# Collapse voltage of a vacuum-gap ultrasonic cell under ambient pressure

Gas pressure on a sealed ultrasonic cell pushes its plate toward the counter-electrode before any voltage is applied. In the linear piston model, let $g_0$ be the electrical gap of the unloaded cell and $x_p$ the displacement caused by the pressure alone. The collapse voltage $V_c$ and the total displacement at collapse $x_c$ are then

$$V_c=V_{c0}\left(1-\frac{x_p}{g_0}\right)^{3/2},\qquad x_c=x_p+\frac{g_0-x_p}{3},\tag{1}$$

where $V_{c0}$ is the collapse voltage at zero pressure. Equation (1) requires $x_p<g_0$ and a plate that is still free at $x_c$.

## The model: one coordinate

The premises and conventions are these.

- The plate is a rigid piston of area $A$ on a linear spring of stiffness $k$. Its displacement $x$ is positive toward the fixed electrode and is measured from the rest position at zero pressure and zero voltage.
- The cavity holds vacuum, so the load $p$ is the absolute ambient pressure. It is static and uniform.
- Between the electrodes lie a vacuum gap of height $d-x$ and a charge-free insulator of thickness $t$ and relative permittivity $\varepsilon_r$. The piston makes contact at $x=d$.
- The electric field is perpendicular to the electrodes, with no fringing.
- An ideal source holds the voltage $V\ge 0$. Voltage and pressure change quasi-statically.

The vacuum gap and the insulator are capacitors in series, so

$$C(x)=\frac{\varepsilon_0A}{g_0-x},\qquad g_0=d+\frac{t}{\varepsilon_r}.$$

At fixed voltage, the field energy $CV^2/2$ and the source term $-CV^2$ add up to $-CV^2/2$. The total potential is therefore

$$U(x)=\frac12kx^2-pAx-\frac{\varepsilon_0AV^2}{2(g_0-x)}.\tag{2}$$

Equilibrium means $U'=0$, and an equilibrium with $U''>0$ is stable. Collapse is the loss of the stable equilibrium.

## Solution in closed form

At $V=0$ the equilibrium lies at $x_p=pA/k$. With this abbreviation, $U'=0$ becomes

$$k(x-x_p)=\frac{\varepsilon_0AV^2}{2(g_0-x)^2}.\tag{3}$$

Introduce the remaining gap $L=g_0-x_p$ and the fraction of it that the voltage closes, $s=(x-x_p)/L$. Then $g_0-x=L(1-s)$, and (3) reads

$$s(1-s)^2=\frac{4}{27}\left(\frac{V}{V_c}\right)^2,\qquad V_c^2=\frac{8kL^3}{27\varepsilon_0A}.\tag{4}$$

So far $V_c$ is an abbreviation. The pressure enters (4) through $L$ and nowhere else, so the loaded cell obeys the equation of an unloaded cell with gap $L$ and the same spring.

The left side of (4) has the derivative $(1-s)(1-3s)$. On $0\le s<1$ it rises from zero to a maximum of $4/27$ at $s=1/3$ and then falls toward zero. Equation (4) thus has two roots in this interval for $0<V<V_c$, and they merge at $V=V_c$. A root is an equilibrium of the free piston if it lies before contact, $x<d$. For $V>V_c$ there is no root in the interval: $U'$ is negative across the gap and the piston is driven into contact.

To find the two roots, put $s=\tfrac43\sin^2\theta$. The identity $\sin3\theta=3\sin\theta-4\sin^3\theta$ turns the left side of (4) into $\tfrac{4}{27}\sin^23\theta$. Hence $\sin3\theta=V/V_c$, and

$$s_-=\frac43\sin^2\frac{\varphi}{3},\qquad s_+=\frac43\sin^2\frac{\pi-\varphi}{3},\qquad \varphi=\arcsin\frac{V}{V_c}.\tag{5}$$

Differentiating (2) twice and eliminating $V^2$ with (3) gives the effective stiffness

$$k_{\rm eff}=U''=k-\frac{\varepsilon_0AV^2}{(g_0-x)^3}=k\,\frac{1-3s}{1-s}.\tag{6}$$

The root $s_-<1/3$ is stable and the root $s_+>1/3$ is unstable. The stiffness vanishes where they merge, so $V_c$ is the collapse voltage and $x_c=x_p+L/3$. Writing $L=g_0(1-x_p/g_0)$ in (4) yields (1), with

$$V_{c0}=\sqrt{\frac{8kg_0^3}{27\varepsilon_0A}}.$$

The piston is still free at collapse if $x_c<d$, which is the condition

$$x_p<\frac{3d-g_0}{2}=d-\frac{t}{2\varepsilon_r}.\tag{7}$$

Without an insulator this reduces to $x_p<g_0$.

## Numbers: a model nitride cell in a gas meter

Take a model silicon nitride cell in a pressurised natural-gas meter, with the gas represented by its pressure. All five cell parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Piston area $A$ | 1000 µm² |
| Stiffness $k$ | 100000 N/m |
| Vacuum gap $d$ | 130 nm |
| Nitride thickness between the electrodes $t$ | 140 nm |
| Nitride relative permittivity $\varepsilon_r$ | 7 |

The electrical gap is 150 nm. Condition (7) holds for pressures below 12 MPa, which covers every row of the following table.

| $p$ (MPa) | $x_p$ (nm) | $x_c$ (nm) | $V_c$ (V) | $V_c/V_{c0}$ |
|---|---|---|---|---|
| 0 | 0 | 50.0 | 106.3 | 1 |
| 0.1 | 1.0 | 50.7 | 105.2 | 0.990 |
| 2 | 20.0 | 63.3 | 85.7 | 0.807 |
| 4 | 40.0 | 76.7 | 66.7 | 0.628 |
| 6 | 60.0 | 90.0 | 49.4 | 0.465 |

With rising pressure the total displacement at collapse grows, while the part supplied by the voltage, $L/3$, shrinks.

Suppose you set a bias $V_b$ of 80 V on the bench, at 0.1 MPa. Equations (5) and (6) give a stable working point with $k_{\rm eff}/k$ equal to 0.759. At a line pressure of 2 MPa the same bias leaves a ratio of 0.490. Setting $V_c=V_b$ in (1) gives the pressure at which the stiffness reaches zero:

$$p^*=\frac{kg_0}{A}\left[1-\left(\frac{V_b}{V_{c0}}\right)^{2/3}\right].\tag{8}$$

Here $p^*$ is 2.59 MPa, so the cell collapses at unchanged bias before the line reaches 4 MPa. Because $V_c$ falls monotonically with pressure, the highest line pressure sets the bias limit. To keep a stable equilibrium up to 6 MPa, the bias must stay below 49.4 V.

## Comparison with the general statement

Now let $x$ be the single coordinate of any cell with elastic energy $kx^2/2$, swept volume $A_ex$ and capacitance $C(x)$. Require $C'>0$, $C''>0$ and a ratio $C'/C''$ that does not increase with $x$. The potential is $U=kx^2/2-pA_ex-CV^2/2$. With $x_p=pA_e/k$, its equilibria satisfy

$$V^2=\frac{2k(x-x_p)}{C'(x)},\qquad U''=k\left[1-(x-x_p)\frac{C''}{C'}\right].\tag{9}$$

The bracket decreases from 1 as $x$ grows beyond $x_p$, so it has at most one zero. If that zero lies before contact, it is the collapse point:

$$x_c-x_p=\frac{C'(x_c)}{C''(x_c)},\qquad V_c^2=\frac{2k}{C''(x_c)}.\tag{10}$$

At this point $V^2$ in (9) is stationary in $x$, so the shift of $x_c$ drops out of the derivative of $V_c$ with respect to $x_p$. What remains is

$$\frac{d\ln V_c}{dx_p}=-\frac{1}{2(x_c-x_p)}.\tag{11}$$

Pressure therefore lowers the collapse voltage in every cell of this class, at a relative rate set by the travel that the voltage supplies.

**Piston.** Here $C'/C''=(g_0-x)/2$, and (10) gives $x_c-x_p=(g_0-x_p)/3$. The right side of (11) becomes $-3/[2(g_0-x_p)]$, which integrates to (1). The exponent $3/2$ thus follows from the travel fraction $1/3$.

**Curved plate.** For a second member of the class, assume a circular plate of radius $a$ and area $A$ with the fixed deflection shape $x(1-r^2/a^2)^2$. Now $x$ and $x_p$ are centre deflections, and $A_e=A/3$. Treat each ring as a parallel-plate capacitor. With $y=1-r^2/a^2$ and $u=x/g_0$,

$$C=\frac{\varepsilon_0A}{g_0}\int_0^1\frac{dy}{1-uy^2}=\frac{\varepsilon_0A}{g_0}\,\frac{\operatorname{artanh}\sqrt u}{\sqrt u}.$$

Each ring contributes a positive, increasing, log-convex term to $C'$. Sums of log-convex functions are log-convex, so $C'/C''$ does not increase and (10) applies. Solving (10) numerically gives the comparison below, in which $k$ cancels. "Loaded" means that $x_p/g_0$ equals 0.40 in both models, and both collapse points then lie before contact for the gaps assumed above.

| Quantity | Piston | Curved plate |
|---|---|---|
| $x_c/g_0$ at zero pressure | $1/3$ | 0.463 |
| $g_0\,d\ln V_c/dx_p$ at zero pressure | $-3/2$ | −1.08 |
| $x_c/g_0$, loaded | 0.600 | 0.682 |
| $V_c/V_{c0}$, loaded | 0.465 | 0.579 |

At this centre deflection the curved plate keeps a larger share of its collapse voltage than the piston does. Both obey (11). For the piston, (10) gives the fraction $1/3$ in (1), and (11) then gives the exponent $3/2$.

The piston's curve falls more steeply from the start and stays below that of the curved plate when $V_c/V_{c0}$ is plotted against $x_p/g_0$, with each model scaled by its own $V_{c0}$ so that $k$ and $A$ cancel. The initial slopes are $-3/2$ and −1.08, as (11) requires of the shorter travel that the voltage supplies in the piston. At the marked load, $x_p/g_0$ = 0.40, the curves pass through the tabulated ratios 0.465 and 0.579.

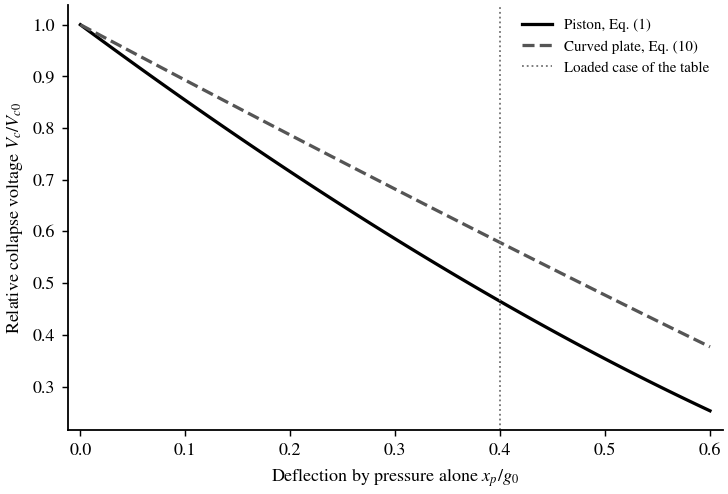

